Steady occupation of a hot LO-phonon mode

An electric field heats the electron gas of a GaN channel. The gas passes energy to longitudinal optical (LO) phonons, and these pass it on to the lattice. A mode between two such reservoirs settles at an occupation set by both temperatures and by two exchange times:

N_q = [N(T_L) + (t_ph/t_q) N(T_e)] / (1 + t_ph/t_q)

N(T) = 1/[exp(ħω/k_B T) − 1]

Here T_e is the electron temperature, T_L the lattice temperature, t_q the time for exchange with the electrons and t_ph the time for decay to the lattice. The derivation counts the quanta entering and leaving one mode.

1. Premises and conventions

(a) The mode has in-plane wavevector q, with magnitude q > 0, and a sharp energy ħω > 0. Its state is labelled by the number of quanta n = 0, 1, 2, … The mean of n is written N. Energies of the mode are counted from its ground state.

(b) Electrons occupy one subband with energies E_k, the same for both spins. Their coupling to the mode is linear in the mode amplitude and conserves spin:

H′ = Σ_k [M b c†_(k+q) c_k + M* b† c†_k c_(k+q)], summed also over spin.

The operator b removes one quantum and b† adds one. The coupling M does not depend on k. It is weak enough for Fermi's golden rule to give the transition rates.

(c) The electrons are thermal at T_e. Their occupation depends on energy alone,

f(E) = 1/[exp((E − μ)/k_B T_e) + 1],

where μ is the chemical potential. The distribution carries no drift. Occupations of different electron states are uncorrelated, and the field keeps f stationary.

(d) The rest of the lattice is a thermal bath at T_L < T_e. It adds and removes single quanta, at rates proportional to n + 1 and to n.

(e) The two reservoirs act independently, their rates add, and the mode has no other exchange of energy.

The times t_q and t_ph describe relaxation of the occupation, that is, of the energy and not of the amplitude. Short forms used below are N_e = N(T_e), N_L = N(T_L) and ρ = t_ph/t_q.

2. Exchange with the electrons

Emission takes an electron from k+q to k and the mode from n to n + 1. The matrix element of b† between these mode states is √(n + 1), so its square contributes n + 1. The electron must be present in k+q, and k must be empty. Summing the golden-rule rates over k, with a factor 2 for spin, gives the total emission rate (n + 1) G_em, where

G_em = (2π/ħ) |M|² · 2 Σ_k f(E_(k+q)) [1 − f(E_k)] δ(E_(k+q) − E_k − ħω).

Absorption is the reverse process. The matrix element of b is √n, and the full and empty electron states change places. Its total rate is n G_abs, where

G_abs = (2π/ħ) |M|² · 2 Σ_k f(E_k) [1 − f(E_(k+q))] δ(E_(k+q) − E_k − ħω).

The delta function sets E_(k+q) = E_k + ħω in every term. To compare the two sums, write E for E_k and E′ = E + ħω. The Fermi function obeys

f(E)/[1 − f(E)] = exp[−(E − μ)/k_B T_e].

Dividing this relation at E′ by the same relation at E removes μ:

f(E′)[1 − f(E)] = exp(−ħω/k_B T_e) · f(E)[1 − f(E′)].

The factor is the same for every k, so it comes out of the sum:

G_em = exp(−ħω/k_B T_e) G_abs.

Now define the electron exchange time by

1/t_q = G_abs − G_em.

Inserting the ratio gives G_abs [1 − exp(−ħω/k_B T_e)] = 1/t_q. Since 1/[1 − exp(−ħω/k_B T_e)] = N_e + 1, the two rates are

G_abs = (N_e + 1)/t_q

G_em = N_e/t_q.

The Pauli factors are fully contained in these expressions. A degenerate gas therefore still drives the mode towards the Bose occupation at T_e.

3. What t_q means

In the difference G_abs − G_em the products of two Fermi functions cancel:

f(E)[1 − f(E′)] − f(E′)[1 − f(E)] = f(E) − f(E′).

Hence

1/t_q = (2π/ħ) |M|² · 2 Σ_k [f(E_k) − f(E_(k+q))] δ(E_(k+q) − E_k − ħω).

This is a sum over electrons for one mode. It is a different quantity from the scattering rate of one electron, which is a sum over modes.

For a parabolic subband, E_k = ħ²k²/(2m), the sum can be reduced to a single integral. Let S be the area of the gas, and let k_x and k_y be the components of k along and across q. For a large area,

2 Σ_k → [S/(2π²)] ∫dk_x ∫dk_y.

The energy difference is

E_(k+q) − E_k = ħ²q k_x/m + ħ²q²/(2m).

It is linear in k_x with slope ħ²q/m. The delta function therefore fixes

k_x = k₀ = mω/(ħq) − q/2

and contributes the factor m/(ħ²q). With E₀ = ħ²k₀²/(2m) and ε = ħ²k_y²/(2m), the result is

1/t_q = [|M|² S m/(πħ³q)] ∫dk_y [f(E₀ + ε) − f(E₀ + ħω + ε)],

where k_y runs from −∞ to ∞. Because f decreases with energy, the integrand is positive at every k_y. Thus t_q is positive and finite for M ≠ 0. It depends on T_e and on the electron density through f, so a change of either requires t_q to be evaluated again.

4. Exchange with the lattice

By premise (d), the lattice raises n at the rate (n + 1)U and lowers it at the rate nD. A thermal bath at T_L obeys detailed balance at that temperature:

U = exp(−ħω/k_B T_L) D.

Define 1/t_ph = D − U. The algebra of section 2 then applies with T_L in place of T_e, and gives

U = N_L/t_ph

D = (N_L + 1)/t_ph.

Section 5 shows that t_ph defined in this way is the decay time of the excess occupation when the lattice acts alone.

5. Rate equation for the mean occupation

Add the upward rates and the downward rates of the two reservoirs:

A = N_e/t_q + N_L/t_ph

B = (N_e + 1)/t_q + (N_L + 1)/t_ph.

The mode goes from n to n + 1 at the rate A(n + 1), and from n to n − 1 at the rate Bn. The probability P_n of finding n quanta therefore changes as

dP_n/dt = A[n P_(n−1) − (n + 1)P_n] + B[(n + 1)P_(n+1) − n P_n].

Multiply by n and sum over all n, for a distribution whose first and second moments are finite. Relabelling the summation index in the upward part gives

Σ_n [(n + 1)² − n(n + 1)] P_n = Σ_n (n + 1)P_n = N + 1.

The same relabelling in the downward part gives

Σ_n [n(n − 1) − n²] P_n = −Σ_n n P_n = −N.

The second moments have cancelled, and the mean obeys a closed equation:

dN/dt = A(N + 1) − BN = A − (B − A)N.

From the definitions, B − A = 1/t_q + 1/t_ph. Collecting the terms of each reservoir yields

dN/dt = −(N − N_e)/t_q − (N − N_L)/t_ph.

Each reservoir pulls N towards its own Bose occupation. If the electron term is removed, N − N_L decays as exp(−t/t_ph), which is the stated meaning of t_ph.

6. Steady state

Setting dN/dt = 0 gives

N_q (1/t_q + 1/t_ph) = N_e/t_q + N_L/t_ph.

Multiplication by t_ph and division by 1 + ρ lead to the result:

N_q = (N_L + ρN_e)/(1 + ρ), with ρ = t_ph/t_q.

The same result written as a weighted mean is

N_q = (1 − w)N_L + wN_e, with w = t_ph/(t_ph + t_q).

The weight w lies between 0 and 1, so N_q lies between N_L and N_e. The electrons have the larger weight when t_ph > t_q, because the mode then exchanges quanta with them faster than with the lattice. The two limits follow directly: N_q → N_L for ρ → 0, and N_q → N_e for ρ → ∞.

The derivative with respect to the ratio is

dN_q/dρ = (N_e − N_L)/(1 + ρ)².

It is positive for T_e > T_L. At fixed T_e, T_L and t_q, a shorter decay time therefore lowers the occupation of the mode.

For constant temperatures and exchange times, the solution from any initial mean N(0) is

N(t) = N_q + [N(0) − N_q] exp(−t/τ)

1/τ = 1/t_q + 1/t_ph.

The steady state is thus stable. The approach time τ is shorter than either exchange time.

7. Temperature of the mode

The steady probabilities show whether the mode can be given a temperature. Consider the net flow of probability from n to n + 1:

J_n = A(n + 1)P_n − B(n + 1)P_(n+1).

There is no state below n = 0, so a steady P_0 requires J_0 = 0. A steady P_1 requires J_1 = J_0, and so on up the ladder. Every J_n vanishes, which gives P_(n+1) = (A/B)P_n. Since A < B, the probabilities can be normalised:

P_n = (1 − r)rⁿ, with r = A/B.

Their mean is r/(1 − r) = A/(B − A) = N_q, in agreement with section 6. This is the distribution of a thermal oscillator with r = exp(−ħω/k_B T_q). Since 1/r = 1 + 1/N_q, its temperature is

T_q = ħω/[k_B ln(1 + 1/N_q)].

N(T) increases with T, and N_q lies between N_L and N_e. Therefore T_q lies between T_L and T_e. The weighted mean applies to occupations; the temperature is calculated from N_q afterwards.

8. Energy flow through the mode

In the steady state, the power received from the electrons equals the power given to the lattice:

p = ħω(N_e − N_q)/t_q = ħω(N_q − N_L)/t_ph.

The steady result gives N_e − N_q = (N_e − N_L)/(1 + ρ). Substitution yields

p = ħω(N_e − N_L)/(t_q + t_ph).

The two times add like resistances in series, with the difference of occupations as the driving term. If the mode were held at N_L, the electrons would lose ħω(N_e − N_L)/t_q to it. Heating of the mode multiplies this loss by t_q/(t_q + t_ph) = 1/(1 + ρ), at fixed temperatures and fixed t_q.

9. Illustration: an AlGaN/GaN gas near plasmon resonance

Take a model AlGaN/GaN electron gas with its density set near the plasmon–LO-phonon resonance. The selected coupled mode is represented by one boson that satisfies the premises above. Its lifetime against decay to the lattice is given as t_ph = 0.1 ps. The lattice is at T_L = 300 K and the electrons are at T_e = 1000 K.

Two parameters of the model are assumed: a mode energy ħω = 90 meV and an electron exchange time t_q = 0.2 ps at this electron temperature and density. The numbers below are results of this model.

First calculate the two Bose occupations:

N_L = 1/[exp(ħω/k_B T_L) − 1] = 0.0317

N_e = 1/[exp(ħω/k_B T_e) − 1] = 0.543

The ratio of times is ρ = t_ph/t_q = 0.500, so the electron weight is w = 0.333. The steady occupation follows:

N_q = (N_L + ρN_e)/(1 + ρ) = 0.202

The corresponding mode temperature is T_q = 586 K, between the lattice and electron temperatures. Averaging the temperatures themselves with the same weights would give 533 K, which is lower than T_q in this case.

The mode approaches its steady occupation with τ = 0.0667 ps. It carries p = 153 meV/ps from the electrons to the lattice. This is 0.667 of the power that the electrons would deliver to the same mode if it were held at the lattice temperature.

The steady occupation N_q is compared with the Bose occupations N_L and N_e of the two reservoirs as the decay time t_ph varies, with T_L = 300 K, T_e = 1000 K, ħω = 90 meV and t_q = 0.2 ps held fixed. N_q stays close to N_L when t_ph is much shorter than t_q, and approaches N_e when it is much longer. At t_ph = t_q it lies midway between the two.

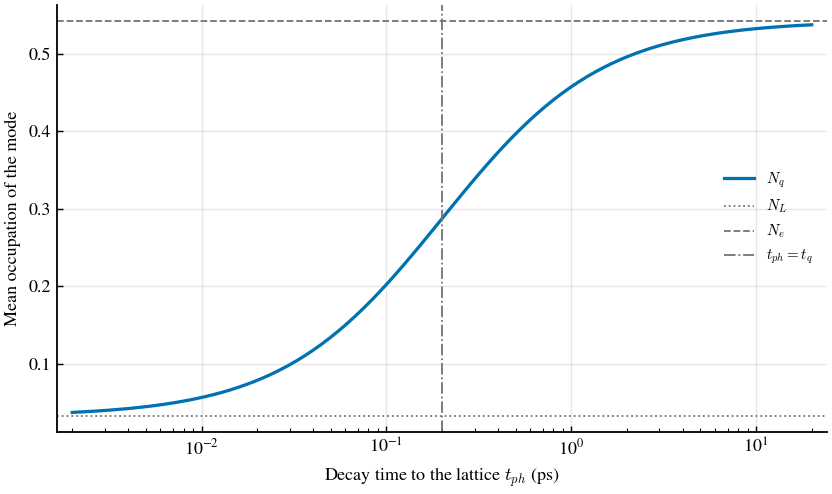

